# Optimum taper of a self-loaded buffer chain: limits and scaling

## Model and dimensionless groups

I take $N$ inverters in series. Stage $i$ has input capacitance $C_i$, drive resistance $R_i$ and output parasitic $pC_i$. The premises are:

- $R_iC_i=\tau$ and $p\ge 0$ are the same for every size;
- the load $C_L=C_{N+1}$ is lumped, with no wire resistance and no side branches;
- the numerical factor between $RC$ and delay is absorbed in $\tau$.

The dimensional quantities are the delay $D$, $R_1$, $C_1$, $pC_1$ and $C_L$. They contain two independent dimensions, resistance and capacitance, so three groups remain: $D/\tau$, $p$ and $F=C_L/C_1$. The count $N$ is already a pure number. Hence $\tau$ sets the time scale and cannot affect the best taper.

With stage efforts $f_i=C_{i+1}/C_i$,
$$\frac{D}{\tau}=\sum_{i=1}^{N}(f_i+p),\qquad \prod_{i=1}^{N} f_i=F .$$
By the inequality of arithmetic and geometric means, equal efforts minimise the sum at fixed $N$:
$$\frac{D}{\tau}=N\left(F^{1/N}+p\right).$$

Now I let $N>0$ be continuous and take $F>1$. With taper $r=F^{1/N}$ and $s=\ln r$,
$$\frac{D}{\tau\ln F}=g(s)=\frac{e^s+p}{s},\qquad g'(s)=\frac{e^s(s-1)-p}{s^2}.$$
The numerator of $g'$ rises steadily from $-1-p$ at $s=0$ without bound, so there is one minimum. Calling the best taper $\rho$,
$$\rho(\ln\rho-1)=p .$$
Setting $\ln\rho=1+w$ gives $we^w=p/e$, hence
$$\rho=e^{1+W(p/e)},\qquad N^*=\frac{\ln F}{\ln\rho},\qquad D_{\min}=\tau\rho\ln F,$$
where $W$ is the principal Lambert function. The last form uses $\rho+p=\rho\ln\rho$. For $p=0$ the taper is $e$; for $p=1$ it is 3.59.

## Parasitic delay $p$

**Small $p$.** Lagrange inversion of $w=(p/e)e^{-w}$ gives
$$\rho=e+p+e\sum_{n\ge2}\frac{(1-n)^{n-1}}{n!}\left(\frac pe\right)^n
=e+p-\frac{p^2}{2e}+\frac{2p^3}{3e^2}-\dots$$
The ratio of successive terms tends to $-p$, so the series converges for $p<1$ and diverges for $p>1$.

**Large $p$.** Let $L=\ln p-1$. Then $w=L-\ln w$, and one iteration gives $w=L-\ln L+O(\ln L/L)$. Since $\rho=p/w$,
$$\rho=\frac pL\left[1+\frac{\ln L}{L}+O\!\left(\frac{\ln^2L}{L^2}\right)\right],\qquad L\to\infty .$$
The taper therefore grows more slowly than $p$ by a logarithm.

**Crossover.** The parasitic share of the optimum delay is
$$\frac{p}{\rho+p}=\frac{w}{1+w}.$$
It reaches one half at $w=1$, where $p=\rho=e^2$, or 7.39. Below this point effort delay dominates; above it parasitic delay dominates.

## Chosen taper $r$

If I impose a taper $r$ instead of optimising it, the two ends are
$$g=\frac{1+p}{s}+1+O(s)\quad(s\to0),\qquad
g=\frac{e^s}{s}\left(1+pe^{-s}\right)\quad(s\to\infty).$$
The first end pays for too many stages, the second for too much effort per stage. Their leading terms cross at $r=1+p$.

Near the optimum I write $r=\rho e^\eta$. There $g''=\rho/\ln\rho$ and $g=\rho$, so
$$\frac{D}{D_{\min}}-1=\frac{\eta^2}{2\ln\rho}+O(\eta^3).$$
A small logarithmic error in taper costs delay in second order.

Each delay curve has a shallow minimum, which moves to a larger taper as $p$ grows, and rises steeply towards small tapers. Plotted is $g=D/(\tau\ln F)$ against the imposed taper $r$ for continuous $N$, with $p$ held at 0, 1.3 and 4. The line $g=r$ meets each curve at its minimum, because $g=\rho$ there.

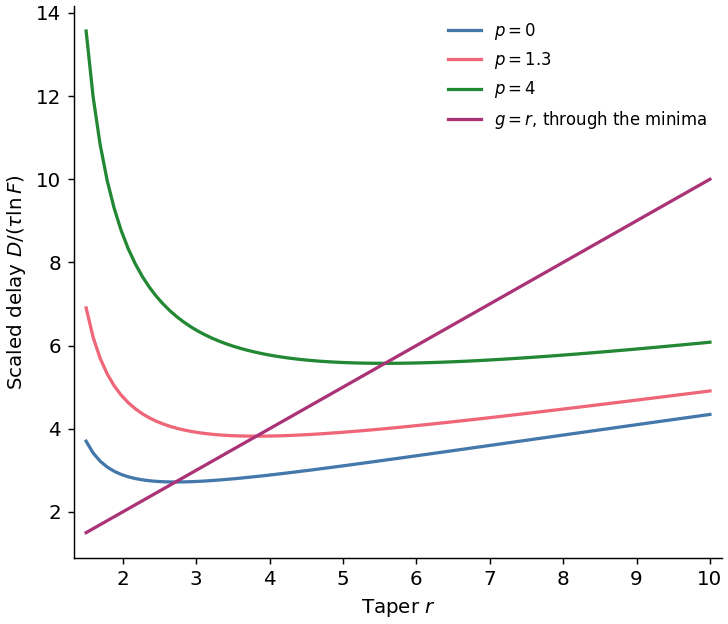

## Path effort $F$ and whole stages

A circuit needs a whole number of stages. For $F>1$,
$$\frac{\partial^2}{\partial N^2}\left[N(F^{1/N}+p)\right]=\frac{F^{1/N}(\ln F)^2}{N^3}>0 ,$$
so the delay is convex in $N$ and comparing neighbouring integers suffices.

**Small $F$.** One stage ties with two when $F-2\sqrt F-p=0$, so one stage is best up to
$$F_1=\left(1+\sqrt{1+p}\right)^2 .$$
As $F\to1$ the continuous result $D_{\min}\to0$ is unattainable: one real stage still costs $\tau(1+p)$, with leading correction $\tau(F-1)$. Read the other way, at fixed $F>4$ one stage becomes best once $p\ge F-2\sqrt F$. This cuts off the large-$p$ taper law for a whole-stage chain of fixed $F$.

**Large $F$.** For $N=N^*+\delta$ with $\delta$ fixed, the second derivative gives
$$\frac{D}{D_{\min}}-1=\frac{\ln\rho}{2}\left(\frac{\delta}{N^*}\right)^2+O\!\left(N^{*-3}\right).$$
The nearest integer has $|\delta|\le1/2$, so the leading rounding penalty is at most $\ln\rho/(8N^{*2})$ and falls as $1/(\ln F)^2$. Equal penalties on both sides put the change from $N$ to $N+1$ stages at
$$\ln F_N=\left(N+\tfrac12\right)\ln\rho+O(1/N).$$

## FinFET wordline driver

I set $p=$ 1.3. The model driver has an assumed one-fin input inverter (one n fin, one p fin) of 0.2 fF, an assumed lumped wordline load of 24 fF and an assumed $\tau$ of 1.5 ps. Thus $F=$ 120.

The continuous optimum is $\rho=$ 3.820, with a parasitic share of 25.4%. This $p$ is below the crossover at $e^2$, yet outside the convergence range of the small-$p$ series. It also has $L<0$, so the large-$p$ form does not apply. I therefore use the Lambert function directly. For a small change in $p$, differentiating the optimum condition gives $d\rho/dp=1/\ln\rho=$ 0.746.

The stage-count crossovers at this $p$ are:

| Change | $F_N$ from equal delays | Leading form $\rho^{N+1/2}$ |
|---|---:|---:|
| 1 to 2 | 6.33 | 7.47 |
| 2 to 3 | 25.9 | 28.5 |
| 3 to 4 | 102 | 109 |
| 4 to 5 | 394 | 416 |

For the driver, $N^*=$ 3.57, and the continuous bound is 27.43 ps. Whole chains give:

| $N$ | Stage effort | Delay (ps) | Excess over bound (%) |
|---|---:|---:|---:|
| 3 | 4.93 | 28.05 | 2.23 |
| 4 | 3.31 | 27.66 | 0.820 |
| 5 | 2.61 | 29.29 | 6.76 |

Four stages win. If the driver must invert, the count must be odd, and three stages win at a cost of 1.40% over four.

Fins add a second integer constraint. I take capacitance and drive proportional to fin count. Rounding the four ideal sizes gives 1, 3, 11 and 36 fins per device. If $\epsilon_i$ is the logarithmic size error of stage $i$, with the input and load fixed ($\epsilon_1=\epsilon_{N+1}=0$), the linear terms telescope to zero and
$$\frac{\Delta D}{\tau}=\frac f2\sum_{i=1}^{N}(\epsilon_{i+1}-\epsilon_i)^2+O(\epsilon^3),\qquad f=F^{1/N}.$$
The rounded chain takes 27.71 ps, an increase of 0.183% over the unrounded four-stage chain. In this model, fin rounding costs less than the restriction to a whole number of stages.